# Energy as a linear functional of the two-particle reduced density matrix

## Statement

### Premises

1. The system consists of a fixed number $N\ge 2$ of identical particles. The coordinate $x=(\mathbf r,\sigma)$ comprises position and spin, and $\int dx$ includes the sum over $\sigma$.
2. The state is a density operator $D=\sum_l w_l|\Psi_l\rangle\langle\Psi_l|$ with $w_l\ge0$ and $\sum_l w_l=1$. The normalised functions $\Psi_l$ are all antisymmetric (fermions) or all symmetric (bosons). They need not be eigenfunctions of the Hamiltonian.
3. The Hamiltonian consists of one-particle and two-particle terms,
$$H=\sum_{i=1}^{N}h(i)+\sum_{i<j}g(i,j),\tag{1}$$
with the same self-adjoint $h$ for every particle and the same self-adjoint $g(1,2)=g(2,1)$ for every pair.
4. The expectation values of $|h(1)|$ and $|g(1,2)|$ in the state $D$ are finite, so that the traces below may be split and rearranged.

### Definitions

The one-particle and two-particle reduced density matrices (1-RDM and 2-RDM) are the partial traces

$$\gamma=N\,\mathrm{Tr}_{2\dots N}D,\qquad \Gamma_2=\frac{N(N-1)}{2}\,\mathrm{Tr}_{3\dots N}D.\tag{2}$$

The subscripts list the particles traced out, and $\Gamma_2=D$ for $N=2$. Since $\mathrm{Tr}\,D=1$, this convention normalises $\gamma$ to the number of particles and $\Gamma_2$ to the number of unordered pairs:

$$\mathrm{Tr}\,\gamma=N,\qquad \mathrm{Tr}\,\Gamma_2=\frac{N(N-1)}{2}.$$

For a pure state the kernel of the 2-RDM is

$$\Gamma_2(x_1x_2;x_1'x_2')=\frac{N(N-1)}{2}\int\Psi(x_1,x_2,x_3,\dots,x_N)\,\Psi^*(x_1',x_2',x_3,\dots,x_N)\,dx_3\cdots dx_N,$$

and for a mixed state it is the sum of such kernels with the weights $w_l$. The pair density is the spin-summed diagonal,

$$n_2(\mathbf r_1,\mathbf r_2)=\sum_{\sigma_1,\sigma_2}\Gamma_2(x_1x_2;x_1x_2).\tag{3}$$

A two-particle operator is called *$N$-representable* if it arises through (2) from a state that satisfies the premises.

### Results

**A. Energy functional.** The energy $E=\mathrm{Tr}(HD)$ is

$$E=\mathrm{Tr}(h\gamma)+\mathrm{Tr}(g\Gamma_2)=\mathrm{Tr}(K\Gamma_2),\tag{4}$$

where the reduced Hamiltonian is the two-particle operator

$$K=\frac{h(1)+h(2)}{N-1}+g(1,2).\tag{5}$$

The trace with $\gamma$ runs over the one-particle space, and those with $\Gamma_2$ run over the two-particle space. $K$ depends on $N$ but not on the state, so $E$ is linear in $\Gamma_2$.

**B. Local interaction.** If $g$ is multiplication by a spin-independent function $v(\mathbf r_1,\mathbf r_2)$, the interaction energy $V=\mathrm{Tr}(g\Gamma_2)$ is fixed by the pair density alone:

$$V=\iint v(\mathbf r_1,\mathbf r_2)\,n_2(\mathbf r_1,\mathbf r_2)\,d^3r_1\,d^3r_2.\tag{6}$$

**C. Variational form.** If $H$ is bounded below, its ground-state energy is

$$E_0=\inf_{\Gamma_2\ N\text{-representable}}\mathrm{Tr}(K\Gamma_2).\tag{7}$$

For three fermions, positivity, the correct trace and the correct exchange symmetry are not sufficient for $N$-representability: a trial operator with these three properties can give a value below $E_0$.

## Derivation

### Step 1. All particles and all pairs contribute equally

Let $U$ be the unitary operator that performs a permutation of the particle coordinates. By premise 2, $U\Psi_l=\pm\Psi_l$. The sign occurs twice in $|\Psi_l\rangle\langle\Psi_l|$ and cancels, so

$$U^\dagger DU=D.$$

For a given pair $i<j$, choose a permutation that carries the labels $1,2$ into $i,j$. Then $g(i,j)=U\,g(1,2)\,U^\dagger$, and the cyclic property of the trace gives

$$\mathrm{Tr}[g(i,j)D]=\mathrm{Tr}[g(1,2)\,U^\dagger DU]=\mathrm{Tr}[g(1,2)D].$$

A permutation that carries $1$ into $i$ gives in the same way $\mathrm{Tr}[h(i)D]=\mathrm{Tr}[h(1)D]$. The Hamiltonian (1) has $N$ one-particle terms and $N(N-1)/2$ pair terms. Hence

$$E=N\,\mathrm{Tr}[h(1)D]+\frac{N(N-1)}{2}\,\mathrm{Tr}[g(1,2)D].\tag{8}$$

### Step 2. The remaining particles are traced out

Divide the particles into two groups, with orthonormal bases $|\alpha\rangle$ for the first and $|\beta\rangle$ for the second. The partial trace over the second group is defined by

$$\langle\alpha'|\mathrm{Tr}_{\mathrm{II}}D|\alpha\rangle=\sum_\beta\langle\alpha'\beta|D|\alpha\beta\rangle.$$

An operator $A$ that acts on the first group has the matrix elements $A_{\alpha\alpha'}\delta_{\beta\beta'}$ in the product basis. Therefore

$$\mathrm{Tr}[(A\otimes1)D]=\sum_{\alpha,\alpha'}A_{\alpha\alpha'}\sum_\beta\langle\alpha'\beta|D|\alpha\beta\rangle=\mathrm{Tr}[A\;\mathrm{Tr}_{\mathrm{II}}D].\tag{9}$$

Apply (9) to the first term of (8) with particle 1 as the first group, and to the second term with particles 1 and 2 as the first group. The prefactors in (8) are those of the definitions (2), so

$$E=\mathrm{Tr}(h\gamma)+\mathrm{Tr}(g\Gamma_2).$$

This is the first equality in (4).

### Step 3. The 2-RDM determines the 1-RDM

Tracing out particles $3,\dots,N$ and then particle 2 is the same as tracing out particles $2,\dots,N$. The definitions (2) thus give

$$\mathrm{Tr}_2\,\Gamma_2=\frac{N(N-1)}{2}\,\mathrm{Tr}_{2\dots N}D=\frac{N-1}{2}\,\gamma,$$

and, because $N\ge2$,

$$\gamma=\frac{2}{N-1}\,\mathrm{Tr}_2\,\Gamma_2.\tag{10}$$

### Step 4. The one-particle energy is written as a pair trace

Let $P_{12}$ exchange particles 1 and 2. By premise 2, $P_{12}D=DP_{12}=\pm D$, with the upper sign for bosons and the lower for fermions. Since $P_{12}$ does not act on particles $3,\dots,N$, it can be taken outside the partial trace over them:

$$P_{12}\Gamma_2=\Gamma_2P_{12}=\pm\Gamma_2.\tag{11}$$

It follows that $P_{12}\Gamma_2P_{12}=\Gamma_2$. With $h(2)=P_{12}h(1)P_{12}$, followed by (9) and (10),

$$\mathrm{Tr}[h(2)\Gamma_2]=\mathrm{Tr}[h(1)\Gamma_2]=\mathrm{Tr}[h\,\mathrm{Tr}_2\Gamma_2]=\frac{N-1}{2}\,\mathrm{Tr}(h\gamma).$$

Adding the traces for particles 1 and 2 and dividing by $N-1$ gives

$$\mathrm{Tr}(h\gamma)=\mathrm{Tr}\!\left[\frac{h(1)+h(2)}{N-1}\,\Gamma_2\right].$$

Addition of $\mathrm{Tr}(g\Gamma_2)$ to both sides completes the proof of result A.

The divisor $N-1$ counts the pairs to which one particle belongs. Each $h(i)$ occurs $N-1$ times in $\sum_{i<j}[h(i)+h(j)]$, so that $H=\sum_{i<j}K(i,j)$ holds as an operator identity. By (4), two $N$-particle states with the same 2-RDM have the same energy for every Hamiltonian that satisfies the premises.

### Step 5. A local interaction selects the diagonal

In the coordinate representation the interaction energy is

$$V=\int g(x_1'x_2';x_1x_2)\,\Gamma_2(x_1x_2;x_1'x_2')\,dx_1\,dx_2\,dx_1'\,dx_2'.$$

A local, spin-independent interaction has the kernel

$$g(x_1'x_2';x_1x_2)=v(\mathbf r_1,\mathbf r_2)\,\delta(x_1-x_1')\,\delta(x_2-x_2'),$$

where each $\delta$ includes a Kronecker symbol for the spin. The integrations over the primed coordinates set $x_1'=x_1$ and $x_2'=x_2$. Because $v$ does not depend on spin, the remaining spin sums act on $\Gamma_2$ and produce the pair density (3). This proves (6). No factor $1/2$ stands in (6), since $n_2$ integrates to the number of unordered pairs.

The diagonal of (10), summed over spin, gives the particle density

$$n(\mathbf r_1)=\frac{2}{N-1}\int n_2(\mathbf r_1,\mathbf r_2)\,d^3r_2.$$

The energy in a local, spin-independent external potential is therefore also fixed by $n_2$.

The kinetic energy $T$ of particles of mass $m$ is not fixed by $n_2$. To show this, take a state of zero mean momentum and multiply it by $\exp(i\mathbf Q\cdot\sum_j\mathbf r_j)$, with $\mathbf Q\ne0$ compatible with the boundary conditions. The phase cancels on the diagonal, so $n_2$ is unchanged. Each momentum $\mathbf p_j$ is shifted to $\mathbf p_j+\hbar\mathbf Q$, and since the cross term averages to zero, $T$ rises by $N\hbar^2Q^2/2m$. The off-diagonal elements of $\Gamma_2$ carry this difference.

### Step 6. Second-quantised form

Take a complete orthonormal set of spin-orbitals $\varphi_\mu$, and let $|\mu\nu\rangle$ denote the unsymmetrised product $\varphi_\mu(x_1)\varphi_\nu(x_2)$. The annihilation operator acts on an $N$-particle function as

$$(a_\mu\Psi)(x_2,\dots,x_N)=\sqrt N\int\varphi_\mu^*(x_1)\,\Psi(x_1,\dots,x_N)\,dx_1.$$

A second application, now to a function of $N-1$ particles, gives

$$(a_\nu a_\mu\Psi)(x_3,\dots,x_N)=\sqrt{N(N-1)}\iint\varphi_\mu^*(x_1)\,\varphi_\nu^*(x_2)\,\Psi(x_1,\dots,x_N)\,dx_1\,dx_2.$$

Form the scalar products $\langle a_\kappa\Psi|a_\mu\Psi\rangle$ and $\langle a_\lambda a_\kappa\Psi|a_\nu a_\mu\Psi\rangle$. The integrations over the remaining coordinates are the partial traces in (2). After averaging with the weights $w_l$,

$$\langle\mu|\gamma|\kappa\rangle=\langle a_\kappa^\dagger a_\mu\rangle,\qquad\langle\mu\nu|\Gamma_2|\kappa\lambda\rangle=\tfrac12\langle a_\kappa^\dagger a_\lambda^\dagger a_\nu a_\mu\rangle.\tag{12}$$

In this basis (4) reads

$$E=\sum_{\kappa\mu}\langle\kappa|h|\mu\rangle\langle a_\kappa^\dagger a_\mu\rangle+\frac12\sum_{\kappa\lambda\mu\nu}\langle\kappa\lambda|g|\mu\nu\rangle\langle a_\kappa^\dagger a_\lambda^\dagger a_\nu a_\mu\rangle.$$

For fermions, the anticommutation relation gives $a_\mu^\dagger a_\mu=1-a_\mu a_\mu^\dagger$. Both operator products have non-negative expectation values, so every normalised spin-orbital obeys the Pauli bound

$$0\le\langle\mu|\gamma|\mu\rangle\le1.\tag{13}$$

### Step 7. Variation over N-representable matrices

By the Rayleigh–Ritz principle, $E_0$ is the infimum of $\mathrm{Tr}(HD)$ over the states $D$. Mixed states do not lower this infimum, because their energies are weighted means of pure-state energies. As $D$ runs through all states, $\Gamma_2$ runs by definition through all $N$-representable operators, and (4) assigns the same energy to $D$ and to its $\Gamma_2$. This proves (7).

An $N$-representable operator has the trace $N(N-1)/2$ and the symmetry (11). It is also positive semidefinite, since by (9) $\langle\phi|\Gamma_2|\phi\rangle$ is $N(N-1)/2$ times the expectation value of the projector $|\phi\rangle\langle\phi|\otimes1$ for every normalised pair function $\phi$.

A counterexample shows that these three conditions are not sufficient for three fermions. Take $g=0$, and let the three lowest spin-orbital levels of $h$ be $\epsilon_1\le\epsilon_2<\epsilon_3$. The eigenstates of $H$ can be chosen as determinants of eigenfunctions of $h$, so $E_0=\epsilon_1+\epsilon_2+\epsilon_3$. Write

$$|[\mu\nu]\rangle=\frac{|\mu\nu\rangle-|\nu\mu\rangle}{\sqrt2}$$

for a normalised antisymmetric pair function, and consider

$$\tilde\Gamma=3\,|[12]\rangle\langle[12]|.$$

This operator is positive semidefinite and antisymmetric, and its trace is $3=N(N-1)/2$. With $K=[h(1)+h(2)]/2$ it gives

$$\mathrm{Tr}(K\tilde\Gamma)=\tfrac32(\epsilon_1+\epsilon_2)=E_0-\left[\epsilon_3-\tfrac12(\epsilon_1+\epsilon_2)\right]<E_0.$$

Its contraction (10) is $\tilde\gamma=\tfrac32(|1\rangle\langle1|+|2\rangle\langle2|)$, which violates (13). No three-fermion state has $\tilde\Gamma$ as its 2-RDM, and result C is proved.

### Step 8. The 2-RDM of a Slater determinant

Let the fermion state be a single determinant, with occupation $\theta_\mu=1$ for its $N$ spin-orbitals and $\theta_\mu=0$ for the others. The expectation value in (12) vanishes unless the two creation operators refill the two distinct occupied orbitals that were emptied. They can do so in two orders, which differ in sign:

$$\langle a_\kappa^\dagger a_\lambda^\dagger a_\nu a_\mu\rangle=\theta_\mu\theta_\nu\,(\delta_{\mu\kappa}\delta_{\nu\lambda}-\delta_{\mu\lambda}\delta_{\nu\kappa}).$$

Likewise $\langle a_\kappa^\dagger a_\mu\rangle=\theta_\mu\delta_{\mu\kappa}$, so $\gamma$ is the projector onto the occupied orbitals. Then (12) becomes

$$\Gamma_2=\tfrac12(\gamma\otimes\gamma)(1-P_{12})=\sum_{\mu<\nu}\theta_\mu\theta_\nu\,|[\mu\nu]\rangle\langle[\mu\nu]|,\tag{14}$$

with the kernel

$$\Gamma_2(x_1x_2;x_1'x_2')=\tfrac12\left[\gamma(x_1;x_1')\,\gamma(x_2;x_2')-\gamma(x_1;x_2')\,\gamma(x_2;x_1')\right].\tag{15}$$

This operator is $N$-representable by construction.

## Illustration: jellium

### Model

The interior of a model metal line is represented by jellium: $N$ electrons of free-electron mass $m$ in a uniform neutralising background. They occupy a periodic cubic cell of volume $\Omega$ at the density $n=N/\Omega$. With $e_0^2=e^2/(4\pi\varepsilon_0)$, the Bohr radius is $a_0=\hbar^2/(me_0^2)$ and the hartree is $E_h=e_0^2/a_0$. The density parameter $r_s$ is defined by

$$\frac1n=\frac{4\pi}{3}(r_sa_0)^3,$$

and its assumed value is $r_s=$ 3.9. All numbers below belong to this model.

The Hamiltonian is taken to be (1) with $h=p^2/2m$ and the local interaction

$$v(\mathbf r)=\frac1\Omega\sum_{\mathbf q\ne0}\frac{4\pi e_0^2}{q^2}\,e^{i\mathbf q\cdot\mathbf r},\qquad\mathbf r=\mathbf r_1-\mathbf r_2,$$

where $\mathbf q$ runs over the wave vectors of the cell. The background is represented by the omission of the term $\mathbf q=0$, which makes $\int_\Omega v\,d^3r=0$.

The state is the Fermi sea, the determinant of the plane waves $\Omega^{-1/2}e^{i\mathbf k\cdot\mathbf r}$ with $k\le k_F$, each taken with both spins. Sums over $\mathbf k$ below run over these $N/2$ wave vectors. Energies per electron are evaluated in the limit $N,\Omega\to\infty$ at fixed $n$, in which $\Omega^{-1}\sum_{\mathbf k}$ becomes $(2\pi)^{-3}\int d^3k$. Counting the occupied states gives

$$n=\frac{k_F^3}{3\pi^2},\qquad k_F=\frac{(9\pi/4)^{1/3}}{r_sa_0}.$$

### Pair density

The projector onto the occupied orbitals has the kernel

$$\gamma(x_1;x_2)=\delta_{\sigma_1\sigma_2}\,\frac n2\,f(\mathbf r),\qquad f(\mathbf r)=\frac2N\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}.$$

The function $f$ is real, because $-\mathbf k$ is occupied together with $\mathbf k$, and $f(0)=1$. On the diagonal of (15), the first product is $(n/2)^2$ for each of the four spin combinations. The second is $(n/2)^2f^2$ for each of the two combinations with equal spins and vanishes for the others. Therefore

$$n_2=\frac{n^2}{2}\,G(\mathbf r),\qquad G(\mathbf r)=1-\tfrac12f(\mathbf r)^2,\tag{16}$$

which defines the pair distribution function $G$.

Orthogonality of the plane waves gives $\int_\Omega f^2\,d^3r=(4/N^2)(N/2)\,\Omega=2/n$. Hence $n\int_\Omega(G-1)\,d^3r=-1$: the depression of $G$ about an electron, the exchange hole, lacks one electron. The integral of (16) over both positions is then $N^2/2-N/2$, in agreement with the normalisation of $\Gamma_2$.

In the limit of a large cell, the angular integration followed by the radial one gives, with $y=k_Fr$,

$$f=\frac{3}{k_F^3}\int_0^{k_F}k^2\,\frac{\sin kr}{kr}\,dk=\frac{3u(y)}{y^3},\qquad u(y)=\sin y-y\cos y.\tag{17}$$

### One-particle part of the trace

Each pair function in (14) is an eigenfunction of $h(1)+h(2)$ with the eigenvalue $\epsilon_\mu+\epsilon_\nu$, where $\epsilon=\hbar^2k^2/2m$. Each occupied orbital belongs to $N-1$ pairs, so the one-particle part of $\mathrm{Tr}(K\Gamma_2)$ is

$$T=\sum_{\mu<\nu}\theta_\mu\theta_\nu\,\frac{\epsilon_\mu+\epsilon_\nu}{N-1}=\sum_\mu\theta_\mu\epsilon_\mu.$$

Per electron this tends to

$$\frac TN=\frac{3}{k_F^3}\int_0^{k_F}\frac{\hbar^2k^2}{2m}\,k^2\,dk=\frac{3\hbar^2k_F^2}{10m}.\tag{18}$$

### Interaction part of the trace

Insert (16) into (6). The integrand depends on the separation $\mathbf r$, so one position integral gives a factor $\Omega$. The constant term of $G$ drops out because $v$ integrates to zero, and there remains

$$\frac VN=-\frac n4\int_\Omega v\,f^2\,d^3r=-\frac{1}{n\Omega^2}\sum_{\mathbf k\ne\mathbf k'}\frac{4\pi e_0^2}{|\mathbf k-\mathbf k'|^2}.$$

The singularity at $\mathbf k=\mathbf k'$ is integrable in three dimensions, and the double sum tends to a double integral over the Fermi sphere. Since $4\pi/q^2$ is the Fourier transform of $1/r$, that integral can be written in real space with the function (17):

$$\frac VN=-\frac n4\int\frac{e_0^2}{r}\,f^2\,d^3r=-\frac{9\pi ne_0^2}{k_F^2}\int_0^\infty\frac{u^2}{y^5}\,dy.\tag{19}$$

From $u'=y\sin y$ it follows that

$$\frac{d}{dy}\frac{u^2}{y^4}=\frac{2u\sin y}{y^3}-\frac{4u^2}{y^5},\qquad\frac{d}{dy}\frac{\sin^2y}{y^2}=-\frac{2u\sin y}{y^3}.$$

The sum of these derivatives is $-4u^2/y^5$. As $y\to0$, $u^2/y^4\to0$ and $\sin^2y/y^2\to1$, so

$$\int_0^Y\frac{u^2}{y^5}\,dy=\frac{W(Y)}{4},\qquad W(Y)=1-\frac{u(Y)^2}{Y^4}-\frac{\sin^2Y}{Y^2}.\tag{20}$$

Because $W\to1$ as $Y\to\infty$, the integral over $y$ in (19) equals $1/4$, and $W(k_Fr)$ is the fraction of (19) contributed by separations below $r$. With $n=k_F^3/(3\pi^2)$,

$$\frac VN=-\frac{3e_0^2k_F}{4\pi}.\tag{21}$$

### Numbers

The sum of (18) and (21) is

$$\frac{\mathrm{Tr}(K\Gamma_2)}{N}=\left(\frac{c_T}{r_s^2}-\frac{c_V}{r_s}\right)E_h,$$

with $c_T=\frac{3}{10}(9\pi/4)^{2/3}=$ 1.105 and $c_V=\frac{3}{4\pi}(9\pi/4)^{1/3}=$ 0.4582.

At $r_s=$ 3.9, the length $r_sa_0$ is 0.206 nm, the density is 2.72 × 10²² cm⁻³, and $k_F$ is 9.30 nm⁻¹. Equations (16), (17) and (20) give the following values.

| $r/(r_sa_0)$ | $r$ (nm) | $G(r)$ | $W(k_Fr)$ |
|---|---|---|---|
| 0 | 0 | 1/2 | 0 |
| 1/2 | 0.103 | 0.585 | 0.187 |
| 1 | 0.206 | 0.771 | 0.573 |
| 3/2 | 0.310 | 0.927 | 0.857 |
| 2 | 0.413 | 0.993 | 0.948 |

More than half of the integral (19) comes from separations below $r_sa_0$.

The plot below shows $G(r)$ and $W(k_Fr)$ against $r/(r_sa_0)$; on this scale the curves are the same for every $r_s$, because $k_Fr_sa_0=(9\pi/4)^{1/3}$. The pair distribution rises from 1/2 at contact to nearly 1 at $r=2r_sa_0$, and over the same range $W$ grows from 0 to 0.948. Almost all of the interaction energy thus comes from the separations at which $G$ lies visibly below 1.

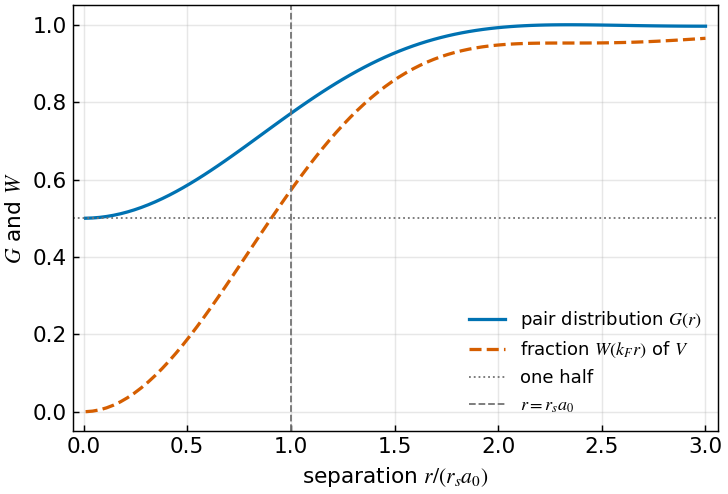

The one-particle part of $K$ contributes $T/N=$ 1.977 eV. The interaction, obtained from the pair density, contributes $V/N=$ -3.197 eV. The energy of the Fermi sea is their sum,

$\mathrm{Tr}(K\Gamma_2)/N=$ -1.220 eV per electron, or −0.0448 hartree.

Since the 2-RDM (14) is $N$-representable, (7) makes this value an upper bound on the ground-state energy per electron of the model.